\section*{Model and conventions}

I take a parallel tank of inductance $L$, capacitance $C$ and loss conductance $G$. Across it sits an active element that draws the current $i(v)=-av+bv^3$, with $a,b>0$. The current law at the node, differentiated once, gives
\begin{equation}
C\ddot v-(g-3bv^2)\dot v+\frac{v}{L}=0,\qquad g=a-G .
\end{equation}
I write $\omega_0=1/\sqrt{LC}$, $Z_0=\sqrt{L/C}$ and $Q=1/(GZ_0)$. Amplitudes are peak values, defined by $A^2=v^2+\dot v^2/\omega_0^2$.

My setting is the duty-cycled oscillator of a pulsed transmitter. A pulse switches $a$ and $b$ on; between pulses both are zero and the tank rings down through $G$. I want to know how long the envelope takes to build up, where it stops, and which parameter sets each.

\section*{Dimensional analysis}

The envelope can depend on $C$, $L$, $g$, $b$, the seed $A_0$ and the time $t$. With $A$ itself that makes seven quantities built from three independent units (volt, ampere, second), so four dimensionless groups remain. I choose
\begin{equation}
\frac{A}{A_s},\qquad \frac{A_0}{A_s},\qquad \gamma t,\qquad \varepsilon=gZ_0,
\end{equation}
with $\gamma=g/C$ and $A_s^2=4g/(3b)$ for $g>0$. The factor $4/3$ is a choice at this stage; the averaging below shows why it is convenient.

With $k=a/G$ the last group is $\varepsilon=(k-1)/Q$. A high $Q$ therefore makes $\varepsilon$ small if $k-1$ stays well below $Q$.

\section*{Averaging at small $\varepsilon$}

I differentiate the definition of $A^2$ and insert the circuit equation:
\begin{equation}
\frac{dA^2}{dt}=\frac{2\dot v^2}{\omega_0^2C}\,(g-3bv^2).
\end{equation}
For $|\varepsilon|\ll1$ and $bA^2Z_0\ll1$ I put $v=A\cos\theta$ and $\dot v=-\omega_0A\sin\theta$ on the right and hold $A$ fixed over one cycle. The averages $\langle\sin^2\theta\rangle=1/2$ and $\langle\sin^2\theta\cos^2\theta\rangle=1/8$ give
\begin{equation}
\frac{dA^2}{dt}=\gamma A^2\left(1-\frac{A^2}{A_s^2}\right),
\qquad
\frac{dA}{dt}=\frac{gA}{2C}-\frac{3bA^3}{8C}.
\end{equation}
So $A^2$ is logistic. The slope of $dA/dt$ with respect to $A$ is $+g/(2C)$ at $A=0$ and $-g/C$ at $A=A_s$. For $g>0$ the rest state is unstable and $A_s$ is stable.

The inverse $1/A^2$ obeys a linear equation, whose solution I use for the limits in the next two sections:
\begin{equation}
\frac1{A^2}=\frac{e^{-\gamma t}}{A_0^2}+\frac{1-e^{-\gamma t}}{A_s^2}.
\end{equation}
At this order $L$ has dropped out, and $C$ and $g$ set the clock of the envelope.

\section*{Seed and time}

\textbf{Small seed, early.} Expanding in $(A_0/A_s)^2(e^{\gamma t}-1)$ gives
\begin{equation}
A\simeq A_0e^{\gamma t/2}\left[1-\frac{A_0^2}{2A_s^2}\left(e^{\gamma t}-1\right)\right].
\end{equation}

\textbf{Small seed, late.} Once $e^{-\gamma t}A_s^2/A_0^2\ll1$,
\begin{equation}
A\simeq A_s\left[1-\frac12\left(\frac{A_s^2}{A_0^2}-1\right)e^{-\gamma t}\right].
\end{equation}
The amplitude grows at the rate $\gamma/2$ but settles at the rate $\gamma$. The crossover, which I put at $A^2=A_s^2/2$, lies at $\gamma t=\ln(A_s^2/A_0^2-1)$.

\textbf{Large seed.} For $A_0\gg A_s$ the envelope falls towards $A_s$. When $e^{\gamma t}-1\gg A_s^2/A_0^2$ it has lost most of its memory of the seed:
\begin{equation}
A\simeq\frac{A_s}{\sqrt{1-e^{-\gamma t}}}\left[1-\frac{A_s^2}{2A_0^2}\,\frac{1}{e^{\gamma t}-1}\right].
\end{equation}

\textbf{Start-up time.} For a seed below the target $fA_s$, with $f<1$, the time to reach the target is
\begin{equation}
t_f=\frac Cg\ln\left[\left(\frac{A_s^2}{A_0^2}-1\right)\frac{f^2}{1-f^2}\right].
\end{equation}
A small seed enters as $2\ln(A_s/A_0)$, with leading correction $-A_0^2/A_s^2$ inside the bracketed logarithm's value. For a tight target, $\delta=1-f\ll1$, the second factor contributes $-\ln(2\delta)-3\delta/2$. Settling ten times closer thus costs an extra $(C/g)\ln10$ to leading order.

\section*{Net conductance and cubic coefficient}

\textbf{Near threshold.} For $|\gamma|t\ll1$ I expand the solution at fixed $b$:
\begin{equation}
\frac1{A^2}\simeq\frac{1-\gamma t}{A_0^2}+\frac{3bt}{4C}\left(1-\frac{\gamma t}{2}\right).
\end{equation}
At $g=0$ the exponential is gone, and the envelope decays as $A\simeq\sqrt{4C/(3bt)}$ once $t\gg4C/(3bA_0^2)$. The crossover to exponential behaviour is at $|\gamma|t\sim1$, so it recedes as $1/|g|$ when threshold is approached.

\textbf{Well above threshold.} For $g\gg3bA_0^2/4$ the start-up time scales as $g^{-1}$ times a logarithm that rises with $g$, because the target rises as $\sqrt g$. Quadrupling $g$ therefore shortens the start-up by less than a factor of four.

\textbf{Cubic coefficient.} The final amplitude scales as $b^{-1/2}$, while $b$ enters the start-up time through the logarithm. The crossover $b=4g/(3A_0^2)$ is where the seed equals $A_s$. Below it the envelope grows; above it the envelope shrinks.

\section*{Tank impedance: corrections in $\varepsilon$}

With $\tau=\omega_0t$ and $v=x\sqrt{g/(3b)}$ the circuit equation becomes
\begin{equation}
x''-\varepsilon(1-x^2)x'+x=0,
\end{equation}
and $A_s$ corresponds to $x=2$.

\textbf{Small $\varepsilon$, steady state.} Inserting $x=2\cos\theta$ in the nonlinear term leaves $2\varepsilon\sin3\theta$. The response is a third harmonic $-(\varepsilon/4)\sin3\theta$. For the frequency I multiply the equation by $x$ and average over a period. The term in $\varepsilon$ is a total derivative and vanishes, so $\langle x'^2\rangle=\langle x^2\rangle$. With harmonic amplitudes $X_n$ and $\Omega=\omega/\omega_0$,
\begin{equation}
\Omega^2=\frac{\sum_nX_n^2}{\sum_nn^2X_n^2}\simeq1-\frac{8(\varepsilon/4)^2}{2^2},
\qquad \omega\simeq\omega_0\left(1-\frac{\varepsilon^2}{16}\right).
\end{equation}

\textbf{Small $\varepsilon$, start-up.} While $x\ll1$ the linear equation has the roots
\begin{equation}
s=\omega_0\left(\frac\varepsilon2\pm j\sqrt{1-\frac{\varepsilon^2}{4}}\right),\qquad j^2=-1 .
\end{equation}
The growth rate $g/(2C)$ has no correction for $\varepsilon<2$, and the frequency is $\omega_0(1-\varepsilon^2/8)$ to second order. The carrier therefore chirps upwards by $\omega_0\varepsilon^2/16$ between the linear stage and the steady state.

\textbf{Large $\varepsilon$, start-up.} At $\varepsilon=2$ the small-signal roots become real. Far above it the larger root is $\omega_0(\varepsilon-1/\varepsilon)$, so the leading growth rate is $g/C$, without any ringing.

\textbf{Large $\varepsilon$, steady state.} I split the equation into
\begin{equation}
x'=\varepsilon\left(x-\frac{x^3}{3}-y\right),\qquad y'=\frac x\varepsilon .
\end{equation}
The motion creeps along $y=x-x^3/3$ from $x=2$ to the fold at $x=1$, jumps to $x=-2$, and repeats with opposite sign. The two slow stretches last
\begin{equation}
\omega_0T_0=2\varepsilon\int_2^1\frac{1-x^2}{x}\,dx=(3-2\ln2)\,\varepsilon .
\end{equation}
The leading correction comes from the folds. With $x=1+\xi$ and $y=2/3+\tau/\varepsilon$, where $\tau$ now counts from the fold, I get $\xi'=-\varepsilon\xi^2-\tau$. The solution that joins the slow branch is
\begin{equation}
\xi=-\varepsilon^{-2/3}\,\frac{\mathrm{Ai}'(z)}{\mathrm{Ai}(z)},\qquad z=-\varepsilon^{1/3}\tau .
\end{equation}
It runs away at $\tau=\alpha\varepsilon^{-1/3}$, where $-\alpha$ is the first zero of the Airy function and $\alpha$ is 2.338. By then $y$ has overshot by $\alpha\varepsilon^{-4/3}$. The next branch must undo this at the speed $2/\varepsilon$, which takes half the fold delay again. Two folds per period give
\begin{equation}
\omega_0T\simeq(3-2\ln2)\,\varepsilon+3\alpha\,\varepsilon^{-1/3}.
\end{equation}
The overshoot also moves the landing point, where $|d(x-x^3/3)/dx|=3$, so the peak is $x\simeq2+(\alpha/3)\varepsilon^{-4/3}$. The peak voltage thus tends to the same $A_s$ in both limits of $\varepsilon$.

Since $\varepsilon/\omega_0=gL$, the leading relaxation period is $(3-2\ln2)gL$, and $C$ has dropped out. Equating it to the harmonic period $2\pi\sqrt{LC}$ puts the crossover of the period at $\varepsilon=2\pi/(3-2\ln2)$, which is 3.89. Small $C$ and large $L$ approach this same limit at fixed $g$.

\section*{Off time}

With $a=b=0$ the averaged equation gives $A=A_se^{-Gt/(2C)}$ for a tank that starts its ring-down at $A_s$, provided $Q\gg1$. If the residue after an off time $t_\mathrm{off}$ is the seed of the next pulse, then
\begin{equation}
t_f=\frac Cg\ln\left[\left(e^{Gt_\mathrm{off}/C}-1\right)\frac{f^2}{1-f^2}\right]
\simeq\frac{t_\mathrm{off}}{k-1}+\frac Cg\ln\frac{f^2}{1-f^2},
\end{equation}
where the second form holds for $Gt_\mathrm{off}\gg C$ and its leading correction is $-(C/g)e^{-Gt_\mathrm{off}/C}$. For $t_\mathrm{off}<(2C/G)\ln(1/f)$ the residue is already above the target and there is no wait.

If a turn-on pulse gives a resting tank the amplitude $A_k$, the residue matches it at
\begin{equation}
t_\times=\frac{2C}{G}\ln\frac{A_s}{A_k}.
\end{equation}
Beyond $t_\times$ the turn-on pulse is the larger seed, and a longer pause no longer adds its full share to the next start-up.

Without that pulse I let thermal energy supply the seed. Two quadratic degrees of freedom store $k_BT$ on average, so $CA_n^2/2=k_BT$ and $A_n=\sqrt{2k_BT/C}$. I use this rms value as the initial amplitude and leave out noise added during the pulse.

\section*{Numbers for the pulsed transmitter}

My model tank has assumed values $L=$ 1 nH, $C=$ 1 pF and $G=$ 2 mA/V. The active element has an assumed $a=$ 6 mA/V and $b=$ 20 mA/V$^3$, and the turn-on pulse an assumed $A_k=$ 3 mV. The pulses last 8 ns with 20 ns between them, the temperature is 300 K, and the target is $f=$ 0.9.

These values give a carrier at 5.03 GHz, $Z_0=$ 31.6 $\Omega$, $Q=$ 15.8 and $\varepsilon=$ 0.126. The limiting amplitude is 0.516 V and $C/g$ is 0.250 ns. From the turn-on pulse the target is reached in 2.94 ns, which is 14.8 cycles and 36.7 percent of the pulse. From the thermal seed of 0.0910 mV it would take 4.68 ns. The difference follows from the seed ratio alone, to leading order $(2C/g)\ln(A_k/A_n)$.

The residue equals the turn-on seed after 5.15 ns. The actual pause is longer, so the turn-on pulse is the larger seed. The chirp from linear growth to steady state is 5.03 MHz.

I then vary $a$ alone, with the two further values also assumed:

\begin{center}
\begin{tabular}{ccccc}
$a$ (mA/V) & $\varepsilon$ & $A_s$ (V) & $t_f$ (ns) & cycles\\
\hline
3 & 0.0316 & 0.258 & 10.4 & 52.1\\
6 & 0.126 & 0.516 & 2.94 & 14.8\\
18 & 0.506 & 1.03 & 0.821 & 4.13
\end{tabular}
\end{center}

Each row has four times the net conductance of the row above. The amplitude doubles, and the start-up shortens by less than four, as the logarithm requires. In the first row the pulse ends before the target is reached.

How large must $a$ be for the envelope to reach its target within the pulse? The figure shows $t_f$ against $a$ for the turn-on seed and the thermal seed, with $C=$ 1 pF, $G=$ 2 mA/V, $b=$ 20 mA/V$^3$, $T=$ 300 K and $f=$ 0.9 held fixed. Both curves drop below the pulse length of 8 ns between $a=$ 3 and 6 mA/V, and the thermal seed needs the larger $a$.

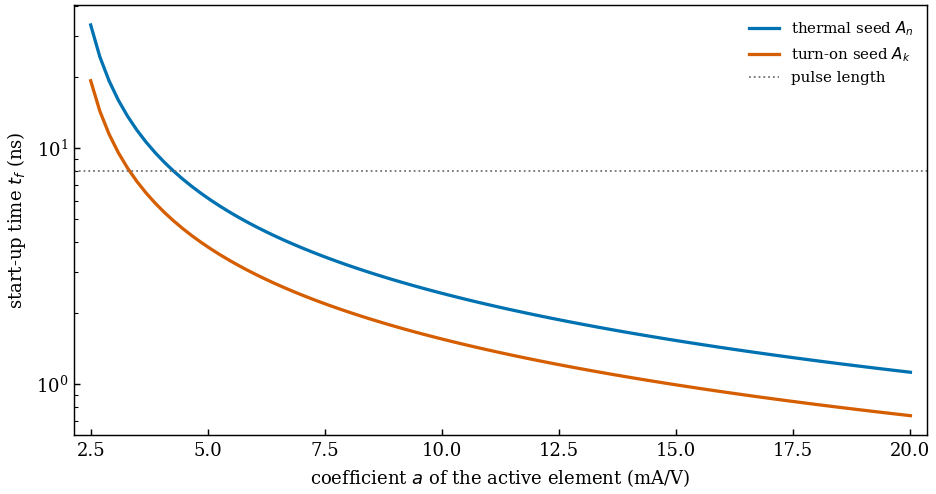

The small signal would stop ringing at $\varepsilon=2$, which for this tank means $a=$ 65.2 mA/V. Below that value the linear growth rate is less than $\omega_0$. The exponential factor $e^{gt/(2C)}$ would then take more than $\omega_0^{-1}\ln(A_s/A_k)$, or 0.163 ns, to reach the ratio $A_s/A_k$ of the middle row. The tank frequency thus sets a floor on the time this factor needs, and a larger seed lowers that floor logarithmically.